# Spin silence of negative-U nitride defects

**The result.** An amphoteric defect has three charge states: plus, neutral and minus. They hold zero, one and two electrons in the same orbital. If the plus and minus states are equally dense, then

$$E_F=E_1+\frac U2,\qquad f_0=\frac{1}{1+e^{-U/(2kT)}},$$

where $f_0$ is the fraction of defects in the neutral state, the one that carries an unpaired spin. For $U<0$ this gives $f_0<e^{-|U|/(2kT)}$.

## Comment 1: what the symbols mean

Take the energy of the plus state as zero. The neutral state then has energy $E_1$ and the minus state $2E_1+U$, on the same local electron energy scale as the Fermi level $E_F$. The neutral state has spin 1/2 and, without a magnetic field, degeneracy 2. The charged states are nondegenerate singlets.

The correlation energy is therefore the energy of a reaction between two defects:

$$2D^0\rightarrow D^++D^-,\qquad \Delta E=(2E_1+U)+0-2E_1=U.$$

A negative $U$ means that this reaction releases energy. Two unpaired spins disappear and one electron pair forms.

## Comment 2: how a repulsion can turn negative

Let a defect with $n$ electrons couple linearly to one lattice coordinate $q$ of stiffness $\kappa$:

$$E_n(q)=n\varepsilon+U_c\,\delta_{n,2}-n\lambda q+\tfrac12\kappa q^2 .$$

Here $\varepsilon$ is the bare orbital energy, $U_c>0$ the Coulomb repulsion and $\lambda$ the coupling. The minimum lies at $q=n\lambda/\kappa$ and lowers the energy by $n^2\lambda^2/(2\kappa)$. Hence

$$E_1=\varepsilon-\frac{\lambda^2}{2\kappa},\qquad U=U_c-\frac{4\lambda^2}{2\kappa}+2\,\frac{\lambda^2}{2\kappa}=U_c-\frac{\lambda^2}{\kappa}.$$

So $U$ is negative when $\lambda^2/\kappa>U_c$.

Relaxed energies are the right ones for equilibrium populations in this model. For a classical coordinate,

$$\int_{-\infty}^{\infty}e^{-(\kappa q^2/2-n\lambda q)/(kT)}\,dq=\sqrt{\frac{2\pi kT}{\kappa}}\;e^{n^2\lambda^2/(2\kappa kT)} .$$

The square root is the same for all three charge states and cancels from their ratios. The exponential supplies the relaxation energy.

## Comment 3: first derivation, one defect and a reservoir

Let one defect exchange electrons and heat with a reservoir at Fermi level $E_F$ and temperature $T$. A state with $n$ electrons and energy $E$ has the Gibbs weight $e^{-(E-nE_F)/(kT)}$. Summed over spin, the weights are

$$w_+=1,\qquad w_0=2e^{(E_F-E_1)/(kT)},\qquad w_-=e^{(2E_F-2E_1-U)/(kT)} .$$

Equal densities require $w_+=w_-$. The last exponent must then vanish, which gives $E_F=E_1+U/2$. Insert this in the neutral weight:

$$w_0=2e^{U/(2kT)} .$$

The neutral fraction follows by normalisation:

$$f_0=\frac{w_0}{w_++w_0+w_-}=\frac{2e^{U/(2kT)}}{2+2e^{U/(2kT)}}=\frac1{1+e^{-U/(2kT)}} .$$

## Comment 4: where the spin factor went

The 2 in the numerator is the spin degeneracy. One 2 in the denominator counts the two charged states. They cancel, so the result shows no degeneracy factor although it contains one. Without spin degeneracy the same steps would give $1/(1+2e^{-U/(2kT)})$.

The degeneracy also shifts the points at which neighbouring charge states are equally populated:

$$w_+=w_0:\; E_F=E_1-kT\ln2,\qquad w_0=w_-:\; E_F=E_1+U+kT\ln2 .$$

The shifts are opposite, so the midpoint stays at $E_1+U/2$.

## Comment 5: second derivation, counting a closed layer

Now remove the reservoir of electrons. A layer contains $N$ defects and, on average, $1+m$ electrons per defect. Let $x$ be the neutral fraction. Conservation of defects and electrons fixes the other two fractions:

$$f_-=\frac{1-x+m}{2},\qquad f_+=\frac{1-x-m}{2} .$$

The energy per defect is

$$xE_1+f_-(2E_1+U)=(1+m)E_1+\frac U2(1-x+m).$$

The number of arrangements is

$$W=\frac{N!}{(Nf_+)!\,(Nx)!\,(Nf_-)!}\;2^{Nx},$$

where the last factor counts the spin orientations. For large $N$, Stirling's formula gives the free energy per defect

$$F=(1+m)E_1+\frac U2(1-x+m)+kT\left[x\ln\frac x2+f_+\ln f_++f_-\ln f_-\right].$$

Equal densities of plus and minus mean $m=0$, so $f_+=f_-=(1-x)/2$. At fixed $m=0$, equilibrium minimises $F$ over $x$:

$$0=\frac{\partial F}{\partial x}=-\frac U2+kT\left[\ln\frac x2-\ln\frac{1-x}{2}\right]=-\frac U2+kT\ln\frac{x}{1-x} .$$

The second derivative, $kT[1/x+1/(1-x)]$, is positive, so this is the minimum. Solving for $x$ gives

$$x=\frac1{1+e^{-U/(2kT)}}=f_0 .$$

The Fermi level is the change of the minimised free energy per added electron. Since $\partial F/\partial x=0$ at the minimum, the response of $x$ to $m$ contributes nothing to first order:

$$E_F=\left.\frac{\partial F}{\partial m}\right|_{m=0}=E_1+\frac U2+\frac{kT}{2}\left.\ln\frac{f_-}{f_+}\right|_{m=0}=E_1+\frac U2 .$$

Here the Fermi level is an output of the counting, obtained after the spin fraction.

## Comment 6: numbers for a storage layer

Take a model of a silicon-rich nitride storage layer at 400 K, with an assumed correlation energy $U$ = −0.5 eV and an assumed defect density of 10¹⁹ cm$^{-3}$. Then:

- The Fermi level lies 0.250 eV below $E_1$.
- The exponent $|U|/(2kT)$ is 7.25.
- The neutral fraction is 7.08 × 10⁻⁴.
- The density of unpaired spins is 7.08 × 10¹⁵ cm$^{-3}$.

With the sign of $U$ reversed, the neutral fraction would be 0.99929. The two fractions add to one, because $f_0(U)+f_0(-U)=1$. Thus the same defect density can be nearly spinless or nearly fully paramagnetic, depending on the sign of $U$. A low spin density does not by itself imply a low defect density.

## Comment 7: charging the layer does not break the silence

Let $\delta=E_F-E_1-U/2$ be the distance of the Fermi level from the balance point. The weights of Comment 3 give

$$f_0(\delta)=\frac1{1+e^{-U/(2kT)}\cosh(\delta/kT)},\qquad f_--f_+=(1-f_0)\tanh\frac{\delta}{kT} .$$

The hyperbolic cosine has its minimum at $\delta=0$. Equal densities therefore give the largest neutral fraction that any Fermi level can produce. Storing net electrons or net holes on the defects makes $\delta$ nonzero and lowers the spin density further.

Equal densities give the largest neutral fraction, and the plot shows this step for the model layer, with the three fractions against $\delta$ at fixed $T$ = 400 K and $U$ = −0.5 eV. The neutral fraction peaks at 7.08 × 10⁻⁴, exactly where the plus and minus curves cross, and falls off on both sides as one charged state takes over.

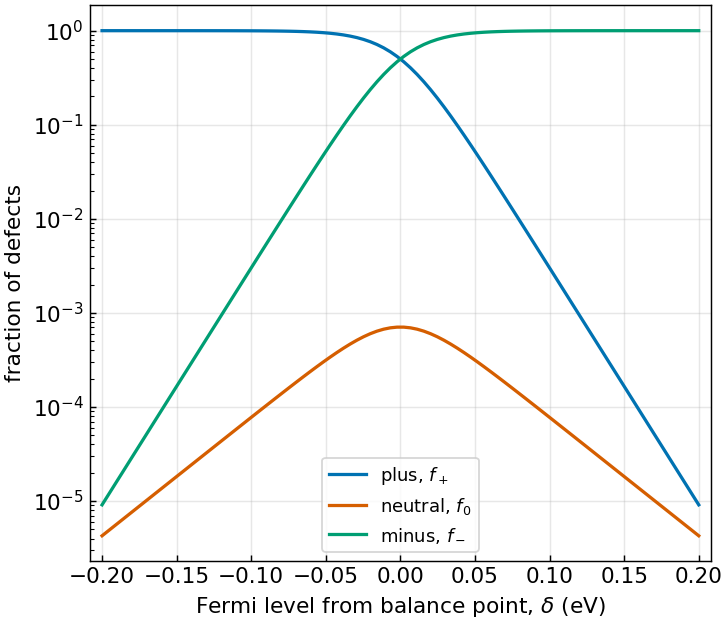

At balance the neutral state outnumbers each charged state when $2e^{U/(2kT)}>1$, that is, when $U>-2kT\ln2$. In the model layer $2kT\ln2$ is 0.0478 eV, smaller than $|U|$, so the neutral state is the minority there.

## Comment 8: why the activation energy is half of |U|

Write $\beta=1/(kT)$ and keep $U<0$ independent of temperature. At balance,

$$-\frac{d\ln f_0}{d\beta}=\frac{|U|}{2}\,(1-f_0) .$$

Breaking up one plus–minus pair costs $|U|$ and creates two neutral defects, hence $|U|/2$ per spin. For the model layer the slope is 0.2498 eV. Reading it as the full $|U|$ would understate the correlation energy by about a factor of two.

## Comment 9: what each route assumes

**Both routes** assume thermal equilibrium, one value each of $E_1$ and $U$ for all defects, no interaction between defects, and no states beyond the spin doublet and the two singlets.

**The first route** assumes a reservoir that fixes $E_F$ and exchanges electrons with the defect. It needs no large number of defects, since it treats one at a time. Equality of the charged densities enters as a condition on $E_F$.

**The second route** assumes a fixed number of electrons, which can redistribute among the defects, and a heat bath at $T$. It needs large $N$ for Stirling's formula. Equality of the charged densities enters as a count of one electron per defect, which is charge neutrality when the layer holds no other charge.